# Adatom at the end of a metal line: semi-elliptic band and split-off states

## Model and result

Model metal line one atom wide: sites $n=1,2,3,\dots$, one orbital per site, equal site energies, nearest-neighbour hopping $\beta$. An adatom orbital $a$ couples to site 1 with strength $v$. All orbitals are orthonormal. One spin direction is treated, with a fixed adatom level.

Conventions:

- Energies are measured from the band centre in units of the half-bandwidth $D=2\beta$. The chain hopping is then $1/2$, and $\gamma=v/D$.
- $\beta>0$ and $v>0$. Real nonzero hoppings of either sign reduce to this case when the signs of some orbitals are changed, which leaves energies and squared amplitudes as they are.
- $G(z)=(z-H)^{-1}$. The retarded function is the limit $z=\epsilon+i0$.

With amplitudes $a$ on the adatom and $c_n$ on the chain, $H\psi=\epsilon\psi$ reads

$$\epsilon a=\epsilon_a a+\gamma c_1,\qquad \epsilon c_1=\gamma a+\tfrac12c_2,\qquad \epsilon c_n=\tfrac12(c_{n-1}+c_{n+1})\ \ (n\ge2).$$

**Result.** For $|\epsilon|<1$,

$$G_{aa}=\frac{1}{\epsilon-\epsilon_a-\Lambda+i\Delta},\qquad \Delta=2\gamma^2\sqrt{1-\epsilon^2},\qquad \Lambda=2\gamma^2\epsilon .$$

For $|\epsilon|>1$, $\Delta=0$ and $\Lambda=2\gamma^2\left[\epsilon-\mathrm{sgn}(\epsilon)\sqrt{\epsilon^2-1}\right]$.

- One localised state lies below the band if and only if $\epsilon_a<2\gamma^2-1$.
- One localised state lies above the band if and only if $\epsilon_a>1-2\gamma^2$.
- Its weight on the adatom is $Z=1/(1-d\Lambda/d\epsilon)$, taken at its energy.

## Route 1: spectral integral and Hilbert transform

**Clean chain.** Without the adatom, $\phi_k(n)=\sqrt{2/\pi}\,\sin kn$ with $0<k<\pi$ solves the chain equations at $\epsilon_k=\cos k$, because $\phi_k(0)=0$. The set is complete:

$$\int_0^\pi\phi_k(n)\phi_k(m)\,dk=\delta_{nm}.$$

The adatom couples to state $k$ with $\gamma_k=\gamma\sqrt{2/\pi}\,\sin k$.

**Elimination.** The $a$ column of $(z-H)G=1$ gives

$$(z-\epsilon_a)G_{aa}-\int_0^\pi \gamma_kG_{ka}\,dk=1,\qquad (z-\epsilon_k)G_{ka}=\gamma_kG_{aa}.$$

Insert the second equation in the first:

$$G_{aa}=\frac1{z-\epsilon_a-\Sigma(z)},\qquad \Sigma(z)=\frac{2\gamma^2}{\pi}\int_0^\pi\frac{\sin^2k}{z-\cos k}\,dk .$$

**Imaginary part.** At $z=\epsilon+i0$ use $1/(x+i0)=P(1/x)-i\pi\delta(x)$ and write $\Sigma=\Lambda-i\Delta$. The delta function picks $\cos k=\epsilon$ with Jacobian $1/\sin k$:

$$\Delta=2\gamma^2\,\frac{\sin^2k}{\sin k}=2\gamma^2\sqrt{1-\epsilon^2}\qquad(|\epsilon|<1).$$

**Real part.** It is the Hilbert transform

$$\Lambda(\epsilon)=\frac1\pi P\!\int_{-1}^{1}\frac{\Delta(\epsilon')}{\epsilon-\epsilon'}\,d\epsilon'=\frac{2\gamma^2}{\pi}P\!\int_0^\pi\frac{\sin^2k}{\epsilon-\cos k}\,dk .$$

Split $\sin^2k=(1-\epsilon^2)+(\epsilon-\cos k)(\epsilon+\cos k)$:

$$\Lambda=\frac{2\gamma^2}{\pi}\left[(1-\epsilon^2)J+\pi\epsilon\right],\qquad J=P\!\int_0^\pi\frac{dk}{\epsilon-\cos k}.$$

With $t=\tan(k/2)$,

$$J=P\!\int_0^\infty\frac{2\,dt}{(1+\epsilon)t^2-(1-\epsilon)} .$$

- $|\epsilon|<1$: scaling $t$ gives $J=\dfrac{2}{\sqrt{1-\epsilon^2}}\,P\!\displaystyle\int_0^\infty\frac{du}{u^2-1}$. The map $u\to1/u$ turns the part above 1 into minus the part below 1, so $J=0$.
- $\epsilon>1$: the integral is an arctangent, $J=\pi/\sqrt{\epsilon^2-1}$.
- $\epsilon<-1$: $k\to\pi-k$ shows that $J$ is odd, so $J=-\pi/\sqrt{\epsilon^2-1}$.

Insertion gives both stated forms of $\Lambda$.

**Split-off states.** A localised state must have $a\neq0$; otherwise it would be a localised state of the clean chain, which has none. Outside the band it is therefore a pole of $G_{aa}$, a zero of

$$f(\epsilon)=\epsilon-\epsilon_a-\Lambda(\epsilon).$$

There

$$\frac{d\Lambda}{d\epsilon}=-\frac1\pi\int_{-1}^1\frac{\Delta(\epsilon')}{(\epsilon-\epsilon')^2}\,d\epsilon'<0,$$

so $f'>1$ and each side of the band holds at most one zero.

- Below: $f\to-\infty$ as $\epsilon\to-\infty$, and $f(-1)=-1-\epsilon_a+2\gamma^2$. A zero exists if and only if $f(-1)>0$, that is $\epsilon_a<2\gamma^2-1$.
- Above: $f\to+\infty$ as $\epsilon\to\infty$, and $f(1)=1-\epsilon_a-2\gamma^2$. A zero exists if and only if $f(1)<0$, that is $\epsilon_a>1-2\gamma^2$.

**Weight.** The residue of $G_{aa}$ at the pole is the squared adatom amplitude:

$$Z=\frac1{f'}=\frac1{1-d\Lambda/d\epsilon},\qquad \frac{d\Lambda}{d\epsilon}=2\gamma^2\left(1-\frac{|\epsilon|}{\sqrt{\epsilon^2-1}}\right).$$

## Route 2: matching in real space

**Fictitious site.** Define $c_0=2\gamma a$. The equation at site 1 then has the bulk form, and for all $n\ge1$

$$z c_n=\tfrac12(c_{n-1}+c_{n+1}).$$

Its solutions are powers $s^n$ with $s+1/s=2z$. The two roots have product 1. For $z$ outside the real interval $[-1,1]$ neither has modulus 1, so one root has $|s|<1$. Square-summability keeps that one:

$$c_n=2\gamma a\,s^n .$$

**Response to a source.** $G_{aa}$ is the adatom amplitude of the solution of $(z-H)\psi=|a\rangle$. The source sits on the adatom, so the chain equations are those above. The adatom equation is

$$(z-\epsilon_a)a-\gamma c_1=1\quad\Rightarrow\quad G_{aa}=\frac{1}{z-\epsilon_a-2\gamma^2s}.$$

**Branch.** Write $s=re^{i\varphi}$ with $r<1$. Then $2\,\mathrm{Im}\,z=(r-1/r)\sin\varphi$, so $\mathrm{Im}\,z>0$ requires $\sin\varphi<0$. On the band, as $r\to1$,

$$s=\epsilon-i\sqrt{1-\epsilon^2},\qquad 2\gamma^2s=\Lambda-i\Delta,$$

with the stated $\Lambda$ and $\Delta$. For real $|\epsilon|>1$ the root inside the unit circle is $s=\epsilon-\mathrm{sgn}(\epsilon)\sqrt{\epsilon^2-1}$.

**Split-off states.** Drop the source. A nonzero solution has $a\neq0$, hence $\epsilon-\epsilon_a=2\gamma^2s$. With $x=1/s$ and $\epsilon=(x+1/x)/2$ this becomes

$$p(x)=x^2-2\epsilon_ax+1-4\gamma^2=0,\qquad x=\epsilon_a\pm R,\qquad R=\sqrt{\epsilon_a^2+4\gamma^2-1}.$$

A localised state needs a real root with $|x|>1$. States below the band have $x<-1$, states above it have $x>1$.

- The product of the roots is $1-4\gamma^2<1$, so two roots cannot both lie below $-1$, nor both above $1$.
- Hence a root below $-1$ exists if and only if $p(-1)=2+2\epsilon_a-4\gamma^2<0$, that is $\epsilon_a<2\gamma^2-1$. It is $x=\epsilon_a-R$.
- A root above $1$ exists if and only if $p(1)=2-2\epsilon_a-4\gamma^2<0$, that is $\epsilon_a>1-2\gamma^2$. It is $x=\epsilon_a+R$.

**Weight.** Normalise the state, summing a geometric series:

$$1=a^2\left(1+4\gamma^2\sum_{n\ge1}s^{2n}\right)\quad\Rightarrow\quad Z=a^2=\left[1+\frac{4\gamma^2s^2}{1-s^2}\right]^{-1}.$$

From $\epsilon=(s+1/s)/2$ follows $ds/d\epsilon=-2s^2/(1-s^2)$. With $\Lambda=2\gamma^2s$ the bracket equals $1-d\Lambda/d\epsilon$, as in route 1.

The quadratic gives a closed form. Since $s^2=1/x^2$ and $1-4\gamma^2$ is the product of the roots,

$$Z=\frac{x^2-1}{x^2-(1-4\gamma^2)}=\frac{x^2-1}{2R|x|}=\frac{\sqrt{\epsilon_b^2-1}}{R},$$

where $\epsilon_b$ is the energy of the localised state.

## What each route assumes

**Both:** orthonormal orbitals, coupling of the adatom to site 1 alone, a level $\epsilon_a$ that does not depend on energy.

**Route 1:** the complete set of clean-chain states. The chain enters $G_{aa}$ through $\Delta(\epsilon)$ alone, since $\Sigma(z)=\frac1\pi\int\Delta(\epsilon')/(z-\epsilon')\,d\epsilon'$. Another substrate with the same $\Delta$ therefore gives the same $G_{aa}$.

**Route 2:** equal site energies and equal hoppings from site 1 onward, so that one power $s^n$ solves the whole chain, and square-summability. It needs neither clean-chain states nor a principal-value integral. It also gives the amplitudes $c_n$ of the localised state.

## Numbers for a model line

Assumed parameters: $\beta$ = 1.0 eV, adatom level 1.0 eV below the band centre, and three couplings $v$ = 0.6, 1.2 and 2.0 eV. The band edges lie 2.00 eV below and above the centre, and $\epsilon_a$ = −0.500.

Solved for the coupling, the two conditions are

$$v>D\sqrt{(1+\epsilon_a)/2}\ \text{ (below)},\qquad v>D\sqrt{(1-\epsilon_a)/2}\ \text{ (above)}.$$

The thresholds are 1.00 eV and 1.73 eV. The three couplings thus give no split-off state, one below the band, and one on each side.

The continuum holds the weight $B=\int_{-1}^1\rho_a\,d\epsilon$, with

$$\rho_a=-\frac1\pi\,\mathrm{Im}\,G_{aa}=\frac1\pi\,\frac{\Delta}{(\epsilon-\epsilon_a-\Lambda)^2+\Delta^2}.$$

Energies in the table are $D\epsilon_b$, measured from the band centre.

| $v$ (eV) | $\gamma^2$ | lower state (eV) | its $Z$ | upper state (eV) | its $Z$ | $B$ |
|---|---|---|---|---|---|---|
| 0.6 | 0.0900 | none | – | none | – | 1.00 |
| 1.2 | 0.360 | −2.08 | 0.349 | none | – | 0.651 |
| 2.0 | 1.00 | −2.74 | 0.518 | 2.07 | 0.148 | 0.333 |

By completeness of the eigenstates of $H$, $B$ plus the weights of the localised states equals 1 in each row.

How does the adatom's weight pass from the continuum to the split-off states as the coupling grows? The plot shows $B$ and the two weights $Z$ against $v$, with $\beta$ = 1.0 eV and $\epsilon_a$ = −0.500 held fixed; $Z$ is drawn as zero where the state does not exist. The continuum holds all the weight up to $v$ = 1.00 eV, then loses it to the lower state alone, and beyond 1.73 eV to the upper state as well.

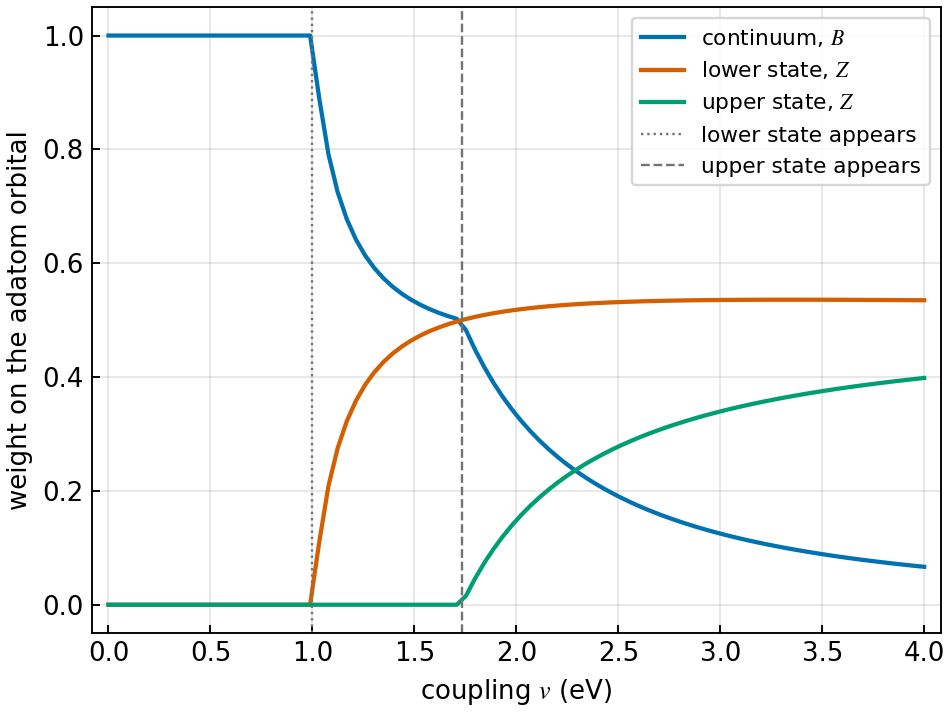

